\section{Detachment length of a cantilever touching at its tip}

\subsection{Model and conventions}

A cantilever of length $L$, width $b$, thickness $t$ and Young's modulus $E$ is clamped at $x=0$, with its lower face at a height $g$ above a flat substrate. The deflection $y(x)$ is positive toward the substrate. Near the tip the lower face touches the substrate on a short strip $s\le x\le L$, with $L-s\ll L$. The line $x=s$ is the contact line, and the part $0\le x\le s$ is the free span. The derivation uses these premises.

\begin{itemize}
\item The unloaded beam is straight and free of stress. Its bending is linear elastic, with small slopes and without shear deformation, and its second moment of area is $I=bt^3/12$.
\item The strip transmits a normal force but no bending moment. It takes up the end slope of the span without storing energy, and it slides without friction. The tip is free to rotate in this sense, for every position of the contact line.
\item Surface forces act within the strip, and the free span carries no distributed load.
\item Peeling is slow, isothermal and free of dissipation. The contact line moves in the direction that lowers the total energy.
\end{itemize}

The symbol $\gamma$ denotes the energy per unit area of one exposed face. The beam and the substrate have the same $\gamma$, and the joined interface is assigned zero energy. The work of adhesion $W$ is the energy per unit contact area needed to separate the two faces. The detachment length $L_d$ is the length below which the strip peels all the way to the tip, so that the beam comes free.

The numerical case is a model silicon carbide cantilever, 500 nm thick, over a gap of 500 nm. The substrate has a silicon carbide face as well. The modulus is assumed to be $E=$ 400 GPa, and the energy of one face is assumed to be $\gamma=$ 0.05 J/m$^2$. The lengths computed below belong to this model.

\subsection{Elastic energy of the free span}

Without a distributed load, the deflection obeys $EI\,y''''=0$. The clamp requires $y(0)=y'(0)=0$. At the contact line, $y(s)=g$ and, since no moment is transmitted, $y''(s)=0$. The solution is
\begin{equation}
y(x)=\frac{g\,(3s x^2-x^3)}{2s^3},\qquad
y''(x)=\frac{3g\,(s-x)}{s^3}.
\label{eq:shape}
\end{equation}
The bending energy follows by integration:
\begin{equation}
U(s)=\frac{EI}{2}\int_0^s \left(y''\right)^2 dx
=\frac{3EI g^2}{2s^3}
=\frac{E b t^3 g^2}{8 s^3}.
\label{eq:U}
\end{equation}
When the contact line advances toward the tip by $ds$, the span becomes longer and its energy falls. The elastic energy released per unit of peeled area is
\begin{equation}
G(s)=-\frac{1}{b}\frac{dU}{ds}=\frac{3E t^3 g^2}{8 s^4}.
\label{eq:G}
\end{equation}

A force argument gives the same release. The strip pulls on the end of the span with the force $P=-EI\,y'''(s)=3EIg/s^3$, and the end slope is $\theta=y'(s)=3g/(2s)$. Let the span be extended by a straight piece of length $ds$ at this slope. The new end then lies at the depth $g+\theta\,ds$, and the bending energy is unchanged. This shape differs to first order in $ds$ from the equilibrium shape with the same end depth. Since the equilibrium shape minimizes the bending energy at given end depth, the two energies differ at second order. Returning the end to the depth $g$ against the force $P$ then releases $P\theta\,ds$, so that
\begin{equation}
G=\frac{P\theta}{b}=\frac{1}{b}\,\frac{3EIg}{s^3}\,\frac{3g}{2s}
=\frac{3E t^3 g^2}{8 s^4}.
\label{eq:Ptheta}
\end{equation}

\subsection{A wrong attempt}

\textbf{The derivation in this subsection is wrong, and so is its result.} It starts from the correct elastic energy \eqref{eq:U} and proceeds as follows.

``Peeling uncovers the lower face of the beam. An area $b\,ds$ of this face costs the energy $\gamma b\,ds$. The strip therefore contributes $-\gamma b(L-s)$ to the total energy, measured from the fully exposed state:
\begin{equation}
\Pi_{\mathrm{wrong}}(s)=\frac{E b t^3 g^2}{8s^3}-\gamma b\,(L-s).
\label{eq:wrongPi}
\end{equation}
The contact line advances if $d\Pi_{\mathrm{wrong}}/ds<0$, that is, if $G(s)>\gamma$. Since $G$ decreases with $s$, the condition is hardest to meet at $s=L$. The beam comes free if $3Et^3g^2/(8\gamma L^4)>1$, and the detachment length is
\begin{equation}
L_{\mathrm{wrong}}=\left(\frac{3E t^3 g^2}{8\gamma}\right)^{1/4}.
\label{eq:wrongL}
\end{equation}
For the model cantilever this gives 17.5 $\mu$m.''

\subsection{The symptom}

The attempt fails an energy balance. Take a cantilever of length 16 $\mu$m, which is shorter than $L_{\mathrm{wrong}}$. According to \eqref{eq:wrongL} it peels itself off.

With the contact line at the tip, \eqref{eq:G} gives an elastic release of 0.0715 J/m$^2$. After an area $dA$ has peeled, two faces are exposed: the lower face of the beam and the upper face of the substrate. Together they hold the energy $2\gamma\,dA$, which is 0.100 J/m$^2$ times $dA$. The release exceeds the energy of one face but falls short of the energy of two. The predicted peeling would have to draw the difference, 0.0285 J/m$^2$, from a source that the model does not contain.

The same discrepancy appears in symbols at the claimed threshold. There $G(L_{\mathrm{wrong}})=\gamma$, while the newly exposed surfaces require $2\gamma$. Half of the required energy is missing, whatever the values of $E$, $t$ and $g$.

\subsection{The faulty line}

The fault is the surface term $-\gamma b(L-s)$ in \eqref{eq:wrongPi}. It counts one face of the opened contact. The elastic energy, the direction of peeling and the choice of $s=L$ as the hardest point are correct. Separation turns one joined interface into two exposed faces, so the energy per unit contact area is
\begin{equation}
W=\gamma+\gamma-0=2\gamma .
\label{eq:W}
\end{equation}
For unlike faces with energies $\gamma_1$ and $\gamma_2$ and a joined interface of energy $\gamma_{12}$, the same count gives $W=\gamma_1+\gamma_2-\gamma_{12}$.

\subsection{The mended derivation}

With the surface term corrected, the total energy measured from the straight, fully detached beam is
\begin{equation}
\Pi(s)=\frac{E b t^3 g^2}{8s^3}-W b\,(L-s),\qquad W=2\gamma .
\label{eq:Pi}
\end{equation}
Its first two derivatives are
\begin{equation}
\frac{d\Pi}{ds}=b\left[W-\frac{3E t^3 g^2}{8s^4}\right],\qquad
\frac{d^2\Pi}{ds^2}=\frac{3E b t^3 g^2}{2s^5}>0 .
\label{eq:dPi}
\end{equation}
The contact line advances toward the tip where $G(s)>W$. The ratio of release to cost at the tip is the peel number
\begin{equation}
N_P=\frac{G(L)}{W}=\frac{3E t^3 g^2}{8W L^4}.
\label{eq:NP}
\end{equation}

Suppose first that $N_P>1$. Since $G$ decreases with $s$, every contact line with $s\le L$ satisfies $G(s)\ge G(L)>W$. The strip shrinks until the contact line reaches the tip, and the beam comes free.

Suppose next that $N_P<1$. Then $G(s)<W$ for contact lines sufficiently close to the tip. Further peeling there would raise $\Pi$, so the contact line does not reach the tip and the beam stays attached.

The two cases meet at $N_P=1$, which gives
\begin{equation}
L_d=\left(\frac{3E t^3 g^2}{8W}\right)^{1/4}
=\left(\frac{3E t^3 g^2}{16\gamma}\right)^{1/4}.
\label{eq:Ld}
\end{equation}
The width has cancelled, because the bending energy and the surface energy are both proportional to $b$. For the model cantilever, $L_d=$ 14.7 $\mu$m. The end slope at this length is $3g/(2L_d)=$ 0.0510.

The elastic release at the tip, $G(L)$, is compared in the figure with the energy of one exposed face, $\gamma=$ 0.05 J/m$^2$, and with that of two, $W=2\gamma$, for cantilevers of different length with $t=$ 500 nm, $g=$ 500 nm and $E=$ 400 GPa. The release falls with increasing length and meets the two-face line at $L_d$, but the one-face line only at the larger $L_{\mathrm{wrong}}$. At 16 $\mu$m it lies between the two lines, enough for one face but not for both.

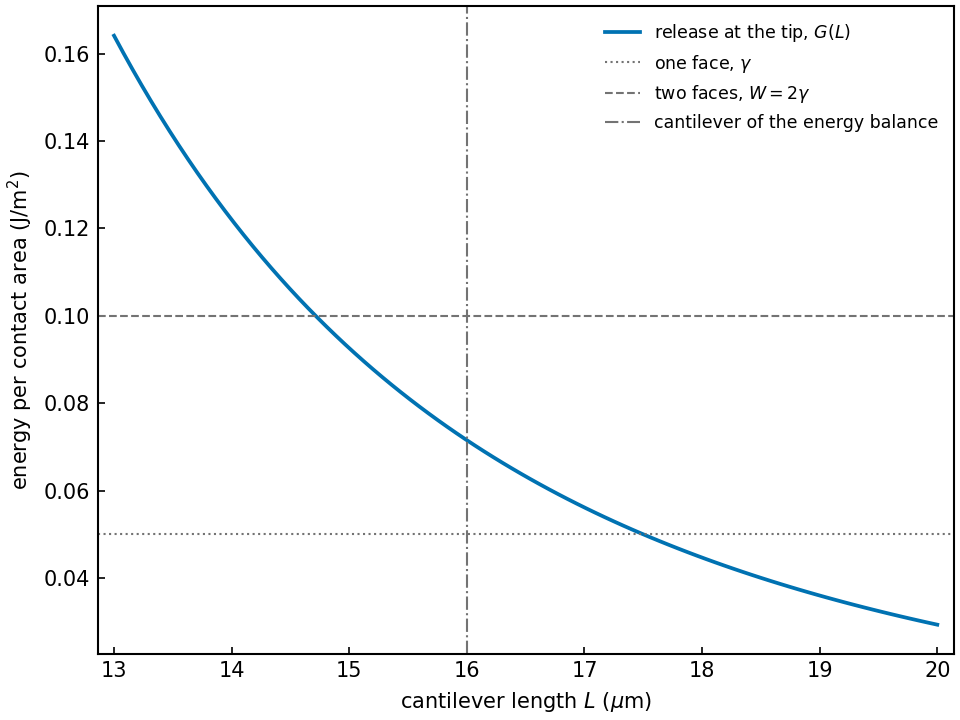

The factor $3/8$ depends on the free rotation of the tip. If the strip instead holds the end slope at zero, the shape is $y=g(3x^2/s^2-2x^3/s^3)$. The bending energy becomes $6EIg^2/s^3$, four times the value in \eqref{eq:U}. The release $G$ is then four times as large at every $s$, and the threshold length is larger by the factor $4^{1/4}=\sqrt2$.

\subsection{Size of the error}

Dividing \eqref{eq:wrongL} by \eqref{eq:Ld} gives
\begin{equation}
\frac{L_{\mathrm{wrong}}}{L_d}=\left(\frac{W}{\gamma}\right)^{1/4}=2^{1/4}.
\label{eq:ratio}
\end{equation}
The slip makes the detachment length too large by 18.9\%. For the model cantilever the excess is 2.78 $\mu$m. Beams with lengths between the two thresholds are declared self-releasing although they stay attached. The cantilever of length 16 $\mu$m is one of them:

\begin{center}
\begin{tabular}{lcc}
\hline
 & one face counted (wrong) & two faces counted \\
\hline
energy per contact area (J/m$^2$) & 0.05 & 0.100 \\
detachment length ($\mu$m) & 17.5 & 14.7 \\
peel number at 16 $\mu$m & 1.43 & 0.715 \\
prediction at 16 $\mu$m & comes free & stays attached \\
\hline
\end{tabular}
\end{center}

The fourth root reduces the factor 2 in the energy to $2^{1/4}$ in the length. A designer who keeps the length $L_{\mathrm{wrong}}$ has to recover the full factor 2 in the product $Et^3g^2$. At fixed modulus and gap, the thickness must grow by $2^{1/3}$, from 500 nm to 630 nm, to bring the beam to the threshold $N_P=1$. At fixed modulus and thickness, the gap must grow by $\sqrt2$, from 500 nm to 707 nm. Any further increase of either dimension gives $N_P>1$, and the beam then peels itself off under the stated premises.